# What limits the tungsten concentration when 60 keV W⁺ is implanted into copper?

**Question.** I am planning a 60 keV W⁺ implant into copper. Suppose that each ion ejects $S>1$ atoms in total, copper and tungsten together, and that a tungsten atom at the surface is ejected $r$ times as readily as a copper atom there. What tungsten concentration does the surface approach? Does the answer contain $S$ or $S-1$? For $r=1$, is $1/S$ the ratio of tungsten to copper or the fraction of all atoms? And what fluence brings the surface close to the limit?

---

**Answer.** The steady surface ratio and the steady atomic fraction of tungsten are

$$
\frac{c_{\rm W}}{c_{\rm Cu}}=\frac{1}{r(S-1)},\qquad
x_\infty=\frac{c_{\rm W}}{c_{\rm W}+c_{\rm Cu}}=\frac{1}{1+r(S-1)} .
$$

For $r=1$ the ratio is $1/(S-1)$ and the fraction is $1/S$. The derivation has two parts: a balance of atoms, which gives the steady state, and a layer model, which shows that this state is a ceiling and gives the fluence needed to approach it.

## Premises and conventions

1. The target is initially pure copper, and the beam contains tungsten ions alone.
2. Every incident ion stops in the target. A tungsten atom leaves the target by sputtering and by no other route.
3. $S$ is the mean number of atoms sputtered per incident ion. It counts copper atoms and previously implanted tungsten atoms, and $S>1$.
4. $c_{\rm W}$ and $c_{\rm Cu}$ are numbers of atoms per unit area in the surface layer from which atoms are ejected.
5. The ejection probability per surface atom is $r$ times as large for tungsten as for copper, with $r>0$.
6. $\Phi$ is the incident fluence, in ions per unit area.

## Step 1: the ejected atoms

Let $J_{\rm W}$ and $J_{\rm Cu}$ be the mean numbers of tungsten and copper atoms ejected per incident ion. By premise 5, with a common factor $K$,

$$
J_{\rm W}=K\,r\,c_{\rm W},\qquad J_{\rm Cu}=K\,c_{\rm Cu}.
$$

Division removes $K$:

$$
\frac{J_{\rm W}}{J_{\rm Cu}}=r\,\frac{c_{\rm W}}{c_{\rm Cu}} .
$$

By premise 3, the two numbers add up to the total yield:

$$
J_{\rm W}+J_{\rm Cu}=S .
$$

## Step 2: the steady state

Let $M(\Phi)$ be the number of tungsten atoms retained per unit area, summed over all depths. Each ion brings one tungsten atom and removes $J_{\rm W}$ of them on average, so

$$
\frac{dM}{d\Phi}=1-J_{\rm W}.
$$

In the steady state the tungsten profile, measured from the receding surface, no longer changes. Then $M$ is constant and

$$
J_{\rm W}=1,\qquad J_{\rm Cu}=S-1 .
$$

This is the origin of $S-1$: of the $S$ atoms that leave per ion, one replaces the arriving tungsten atom in the balance, and the other $S-1$ are copper. Inserting both values into the ratio from step 1 gives

$$
r\,\frac{c_{\rm W}}{c_{\rm Cu}}=\frac{1}{S-1}
\quad\Longrightarrow\quad
\boxed{\frac{c_{\rm W}}{c_{\rm Cu}}=\frac{1}{r(S-1)}} .
$$

The shape of the depth profile has not been used.

Suppose instead that the surface ratio were $1/(rS)$. Then $J_{\rm W}/J_{\rm Cu}=1/S$, and with the sum $S$ this gives

$$
J_{\rm W}=\frac{S}{S+1}<1 .
$$

Less tungsten would leave than arrives, so $M$ would still grow. That ratio therefore does not describe a steady state.

## Step 3: from the ratio to the fraction

Write $q=c_{\rm W}/c_{\rm Cu}$. The atomic fraction of tungsten is $x=q/(1+q)$, so

$$
x_\infty=\frac{1/[r(S-1)]}{1+1/[r(S-1)]}=\frac{1}{1+r(S-1)} .
$$

With the abbreviation $B=1+r(S-1)$, this is $x_\infty=1/B$. Since $S>1$ and $r>0$, we have $B>1$ and hence $0<x_\infty<1$.

Three consequences follow.

- For $r=1$, $B=S$ and the fraction is $1/S$.
- At fixed $S$,
$$
\frac{\partial x_\infty}{\partial r}=-\frac{S-1}{B^2}<0 ,
$$
so the surface becomes richer in tungsten when tungsten is harder to eject.
- The tungsten fraction among the *ejected* atoms is $J_{\rm W}/S=1/S$ for every $r$. Preferential ejection changes the composition of the steady surface, while the composition of the steady sputtered flux is fixed by the balance.

## Step 4: why the steady value is a maximum

The balance alone does not say how the surface gets there. For that, add three premises:

7. The ions stop in a surface layer that is kept uniformly mixed and holds a fixed number $N$ of atoms per unit area.
8. The material below this layer is pure copper.
9. $S$ and $r$ stay constant during the implant.

Let $x$ be the tungsten fraction in the layer. Step 1 gives

$$
J_{\rm W}=S\,\frac{r x}{1-x+r x}.
$$

Per ion, the layer gains one atom from the beam and loses $S$ atoms at the surface. To keep $N$ fixed, its lower boundary must take in $S-1>0$ atoms from below. The boundary thus moves into pure copper, and these atoms bring no tungsten. Since $M=Nx$, the tungsten balance becomes

$$
N\frac{dx}{d\Phi}=1-\frac{S r x}{1-x+r x}
=\frac{1-x+rx-Srx}{1-x+rx}
=\frac{1-Bx}{1-x+rx}.
$$

The last step uses $1-r+Sr=1+r(S-1)=B$.

The denominator is positive for $0\le x\le 1$. The numerator is positive for $x<1/B$ and zero at $x=1/B$. Starting from $x=0$, the fraction therefore rises steadily towards $x_\infty=1/B$. The next step shows that no finite fluence reaches this value, so it is a ceiling that the surface approaches from below.

## Step 5: the fluence needed

Measure the progress by $u=x/x_\infty=Bx$, which starts at 0 and tends to 1. Substituting $x=u/B$ and $dx=du/B$ and separating variables gives

$$
\frac{d\Phi}{N}=\frac{1+(r-1)u/B}{B(1-u)}\,du
=\frac{B+(r-1)u}{B^2(1-u)}\,du .
$$

To split the fraction, write $B=(1-r)+rS$. The numerator becomes

$$
B+(r-1)u=(1-r)(1-u)+rS ,
$$

and therefore

$$
\frac{d\Phi}{N}=\frac{1}{B^2}\left[(1-r)+\frac{rS}{1-u}\right]du .
$$

Integration from 0 to $u$ yields

$$
\boxed{\Phi(u)=\frac{N}{B^2}\Big[(1-r)\,u-rS\ln(1-u)\Big]} .
$$

As $u\to1$ the logarithm makes $\Phi$ grow without bound, which completes the argument of step 4.

Near the ceiling, put $x=x_\infty-\delta$ and keep the first order in $\delta$. The denominator of the rate at $x_\infty$ is $1+(r-1)/B=rS/B$, so

$$
N\frac{d\delta}{d\Phi}=-\frac{B^2}{rS}\,\delta .
$$

The remaining gap falls by a factor $e$ for each additional fluence $\Phi_e=rSN/B^2$.

The retained dose is $M=Nx=Nu/B$. Dividing it by the incident fluence gives the retained share

$$
\eta(u)=\frac{M}{\Phi}=\frac{B\,u}{(1-r)u-rS\ln(1-u)} .
$$

For dose control this separates two quantities: $\Phi$ counts the ions that arrived, and $\eta\Phi$ counts the tungsten atoms still present.

## Step 6: which yield belongs in the formula?

The balance in step 2 was made in the steady state, so $S$ is the total yield of the *steady, tungsten-containing* surface. To connect it with the yield $Y$ of bare copper, replace the constant $S$ of premise 9 by another model: each surface atom keeps its own ejection probability, whatever its neighbours are. Then

$$
J_{\rm Cu}=Y(1-x),\qquad J_{\rm W}=rYx ,
$$

with $Y>1$ and $rY>1$. The steady condition $J_{\rm W}=1$ gives

$$
x_\infty=\frac{1}{rY},\qquad
S_\infty=J_{\rm Cu}+J_{\rm W}=Y-\frac1r+1 .
$$

Inserting $S_\infty$ into the earlier result returns the same fraction:

$$
\frac{1}{1+r(S_\infty-1)}=\frac{1}{1+r(Y-1/r)}=\frac{1}{rY}.
$$

For $r=1$ the two yields are equal. For $r\neq1$ they differ, and the formula with $S-1$ requires $S_\infty$, not $Y$.

In this model the mixed layer obeys a linear equation, $N\,dx/d\Phi=1-rYx$. With $x(0)=0$ its solution is

$$
x(\Phi)=\frac{1}{rY}\left(1-e^{-rY\Phi/N}\right),
$$

which again rises towards the steady value from below.

## Numerical illustration: 60 keV W⁺ into copper

The ion, its energy and the target enter the formulas through $S$, $r$ and $N$. I take the following assumed values for a model of this implant:

- total yield $S$ = 20 atoms per ion (assumed constant),
- relative ejection probability $r$ = 0.5 (assumed),
- mixed layer $N$ = 10¹⁷ cm⁻² (assumed).

**Ceiling.** These values give $B$ = 10.5. The steady surface ratio is $c_{\rm W}/c_{\rm Cu}$ = 0.105, and the tungsten fraction is 9.52 %.

As a check on the balance, this surface ejects 1.0 tungsten atom and 19 copper atoms per ion. One tungsten atom arrives and one leaves.

**Fluence.** To reach a fraction 0.9 of the ceiling, the model needs $\Phi$ = 2.13 × 10¹⁶ cm⁻². At that point the retained dose is 8.57 × 10¹⁵ cm⁻², which is 40.3 % of the incident fluence. More than half of the implanted tungsten has been sputtered away again. The gap to the ceiling then closes with $\Phi_e$ = 9.07 × 10¹⁵ cm⁻².

**Effect of preferential ejection.** With the same $S$ and $N$, and with 1 and 2 as further assumed values of $r$, the results are:

| $r$ | steady W fraction (%) | fluence to reach 0.9 of the ceiling (cm⁻²) |
|---|---|---|
| 0.5 | 9.52 | 2.13 × 10¹⁶ |
| 1 | 5 | 1.15 × 10¹⁶ |
| 2 | 2.56 | 6.00 × 10¹⁵ |

The row $r=1$ reproduces $1/S$.

The plot below shows the tungsten fraction $x$ in the mixed layer of step 4 against the incident fluence for the three values of $r$, with $S$ = 20 and $N$ = 10¹⁷ cm⁻² held fixed. Each curve rises from zero and levels off at its own ceiling; the points mark where it reaches 0.9 of that ceiling. The smaller $r$ is, the higher the ceiling and the larger the fluence needed to approach it.

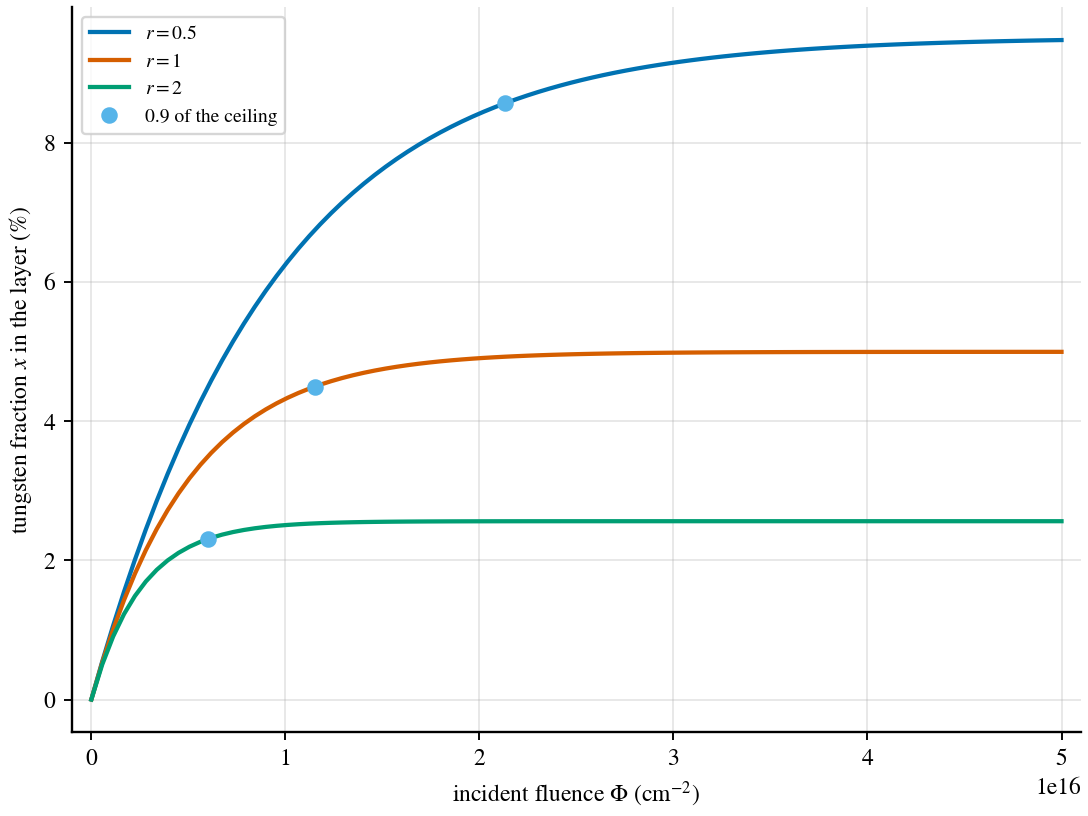

**Corresponding bare-copper yield.** In the model of step 6, a steady total yield of 20 with $r$ = 0.5 corresponds to $Y=S_\infty-1+1/r$ = 21. Then $1/(rY)$ = 9.52 %, the same ceiling as above.

For the assumed $S$ and $r$, the model surface therefore approaches a tungsten fraction of **9.52 %**, however long the implant continues.